Background affinity window for density multiplication

RESULT

A flat substrate carries A-preferring stripes of width L0/2 at pitch n L0, with n ≥ 2 an integer. Symmetric A–B lamellae of period L0 stand perpendicular to it, with an A domain centred on each stripe. In substrate energy this registered state lies below full wetting by A and below full wetting by B if and only if

0 < Gb < Gs/(n − 1).  (1)

The background must therefore prefer B, but by less than Gs/(n − 1). For twofold multiplication, n = 2, the window is 0 < Gb < Gs.

CONVENTIONS AND PREMISES

γ(X,s) and γ(X,b) are the interfacial energies per area of block X against the stripe and against the background. The contrasts are

Gs = γ(B,s) − γ(A,s) > 0,
Gb = γ(A,b) − γ(B,b).

A positive Gs means that the stripe prefers A. A positive Gb means that the background prefers B.

All domains have width L0/2 and sharp edges, and stripe and background are each uniform. Three contact patterns are compared: registered perpendicular lamellae, a continuous A layer on the substrate, and a continuous B layer on it. The comparison covers the substrate energy alone.

Energies E are given per pitch and per unit length of stripe. They are counted from the reference in which the stripe touches A and the background touches B. Each width of stripe that touches B instead adds Gs times that width, and each width of background that touches A instead adds Gb times that width. Hence, for either sign of Gb,

E = Gs × (stripe width under B) + Gb × (background width under A).  (2)

The background is n L0 − L0/2 = (2n − 1)L0/2 wide. The two wetting layers then cost

E(A layer) = (2n − 1) Gb L0/2,  (3)
E(B layer) = Gs L0/2.  (4)

THE SETTING

PS-b-PMMA has the period L0 = 28 nm, and the stripes are cross-linked PS. A is PS and B is PMMA. With n = 2 the pitch is 56 nm, the stripe is 14 nm wide and the background is 42 nm wide. The model takes an assumed stripe contrast Gs = 3 meV/nm² and an assumed background contrast Gb = 2.5 meV/nm². Energies computed from these two values belong to the model.

WRONG ATTEMPT

This derivation is wrong and ends in a wrong window.

(W1) The A domain on the stripe matches it, so the stripe adds nothing to E.

(W2) The lamellae are symmetric, so half of the background touches A and half touches B. The background width under A is (2n − 1)L0/4.

(W3) From (2), the registered lamellae cost E = (2n − 1) Gb L0/4.

(W4) This lies below the A layer, (3), if Gb > 0.

(W5) It lies below the B layer, (4), if (2n − 1)Gb/2 < Gs.

(W6) The window is 0 < Gb < 2Gs/(2n − 1). For n = 2 it is 0 < Gb < 2Gs/3.

THE SYMPTOM

Add up the contact widths over one pitch. The attempt gives A the whole stripe and half the background:

L0/2 + (2n − 1)L0/4 = (2n + 1)L0/4.

It leaves B the width (2n − 1)L0/4. But one pitch holds n full periods, and symmetric lamellae give each block n L0/2. The attempt has L0/4 too much A and L0/4 too little B.

In the setting, A receives 35 nm and B receives 21 nm, where each must have 28 nm. The surplus of A is 7 nm per pitch.

The case n = 1 shows the same fault. There the background is L0/2 wide and holds one B domain, so every surface touches its preferred block when Gb > 0, and E must be zero. Line (W3) gives Gb L0/4 instead.

THE FAULTY LINE

The faulty line is (W2). Symmetry fixes equal A and B contact over a whole pitch, not over the background alone. The stripe has already taken one A domain out of the n in the pitch. The background keeps the other n − 1 A domains and all n B domains. Its A fraction is

(n − 1)/(2n − 1),

which is 1/3 for n = 2, not 1/2. Lines (W4) to (W6) follow correctly from (W3) and carry the fault on.

MENDED DERIVATION

Step 1: count the domains. Put x = 0 at the centre of a stripe. The stripe covers −L0/4 < x < L0/4, and the background covers L0/4 < x < n L0 − L0/4. The A domains are centred at x = j L0 with integer j. Those with j = 1 to n − 1 lie entirely in the background, and those with j = 0 and j = n sit on stripes. The background width under A is therefore (n − 1)L0/2. The remaining background width, n L0/2, is under B.

Step 2: find the energy of the registered lamellae. The stripe touches A throughout, so (2) gives

E(registered) = (n − 1) Gb L0/2.  (5)

Step 3: compare with the A layer. Subtracting (5) from (3),

E(A layer) − E(registered) = n Gb L0/2.  (6)

This is positive if and only if Gb > 0, which is the lower edge of the window.

Step 4: compare with the B layer. Subtracting (5) from (4),

E(B layer) − E(registered) = [Gs − (n − 1)Gb] L0/2.  (7)

Since n − 1 > 0, this is positive if and only if Gb < Gs/(n − 1), which is the upper edge.

Both conditions together are (1). At Gb = 0 the registered lamellae tie with the A layer, and at Gb = Gs/(n − 1) they tie with the B layer, so both edges are excluded.

Check of the widths: A has L0/2 on the stripe and (n − 1)L0/2 on the background, in sum n L0/2. B has n L0/2 on the background. The balance that failed in the wrong attempt now holds.

WHY THE LAMELLAE STAY IN REGISTER

Shift the lamellae sideways by d, with |d| ≤ L0/2. A width |d| of the stripe then passes from A to B. The total A contact per pitch stays n L0/2, so the background gains the same width |d| of A contact. By (2) the shift costs

ΔE = (Gs + Gb)|d|.  (8)

Inside the window both contrasts are positive, so the centred position has the lowest substrate energy among these shifts.

BEST BACKGROUND INSIDE THE WINDOW

The margin of the registered lamellae is the smaller of (6) and (7). As Gb grows, (6) rises and (7) falls, so the margin is largest where they are equal:

Gb = Gs/(2n − 1), with margin n Gs L0/[2(2n − 1)].  (9)

At this contrast (3) and (4) are equal, so the two wetting layers have the same energy. For the setting the best contrast is 1 meV/nm², and the margin is 28 meV per nm of stripe length.

The wrong attempt finds the same best contrast. With (W3), the differences to the A layer and to the B layer are (2n − 1)Gb L0/4 and Gs L0/2 − (2n − 1)Gb L0/4, and these too are equal at Gb = Gs/(2n − 1). Its margin there is Gs L0/4, less than the margin in (9) because n/(2n − 1) > 1/2. Agreement on the best contrast therefore does not clear the derivation. The margin and the upper edge reveal the slip.

SIZE OF THE ERROR

The wrong upper edge divided by the right one is

[2Gs/(2n − 1)] / [Gs/(n − 1)] = 2(n − 1)/(2n − 1).

The wrong edge is too low by the fraction 1/(2n − 1) of the right edge. For n = 2 this is 1/3, or 33.3 %, whatever the values of Gs and L0. The lower edge, Gb = 0, is unaffected.

With the assumed stripe contrast, the upper edges are:

Right: Gb < 3 meV/nm²
Wrong: Gb < 2 meV/nm²

The slip discards a strip of usable background contrasts 1 meV/nm² wide. The assumed background, Gb = 2.5 meV/nm², lies in that strip. Its energies per pitch, in meV per nm of stripe length, are:

Registered lamellae, right count (5): 35
Registered lamellae, wrong count (W3): 52.5
B layer (4): 42
A layer (3): 105

The right count puts the registered lamellae below both wetting layers, by 7 meV/nm against the nearer one. The wrong count raises their energy by 17.5 meV/nm, which is Gb times the surplus A width L0/4. That lifts them above the B layer and reverses the verdict: a background that favours the registered lamellae over both wetting layers is rejected.

Gb varies along the horizontal axis, with n = 2, L0 = 28 nm and Gs = 3 meV/nm² held fixed, and the lines give the energies per pitch of the two wetting layers and of the registered lamellae by either count. With the right count the registered lamellae lie below both wetting layers from Gb = 0 up to 3 meV/nm², where they meet the B layer. With the wrong count they meet it already at 2 meV/nm², while the lower edge stays at Gb = 0.

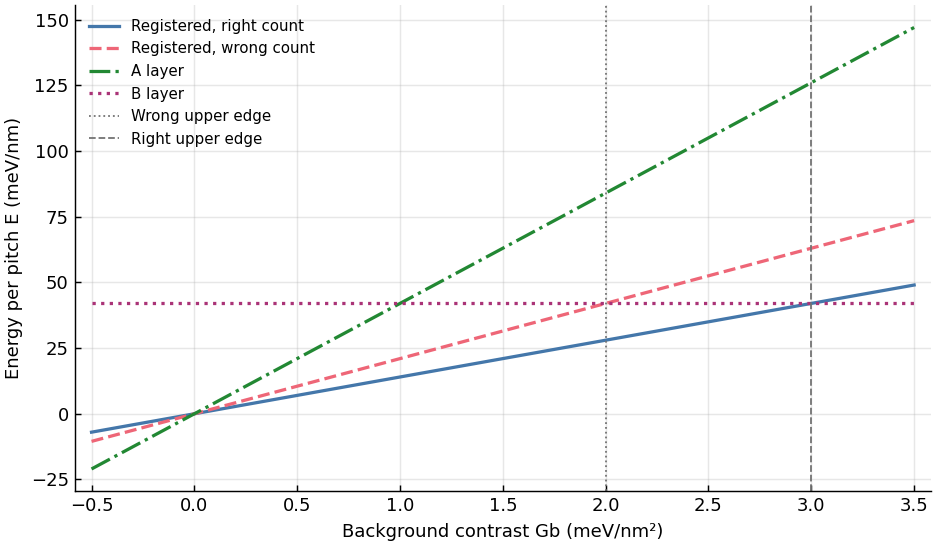

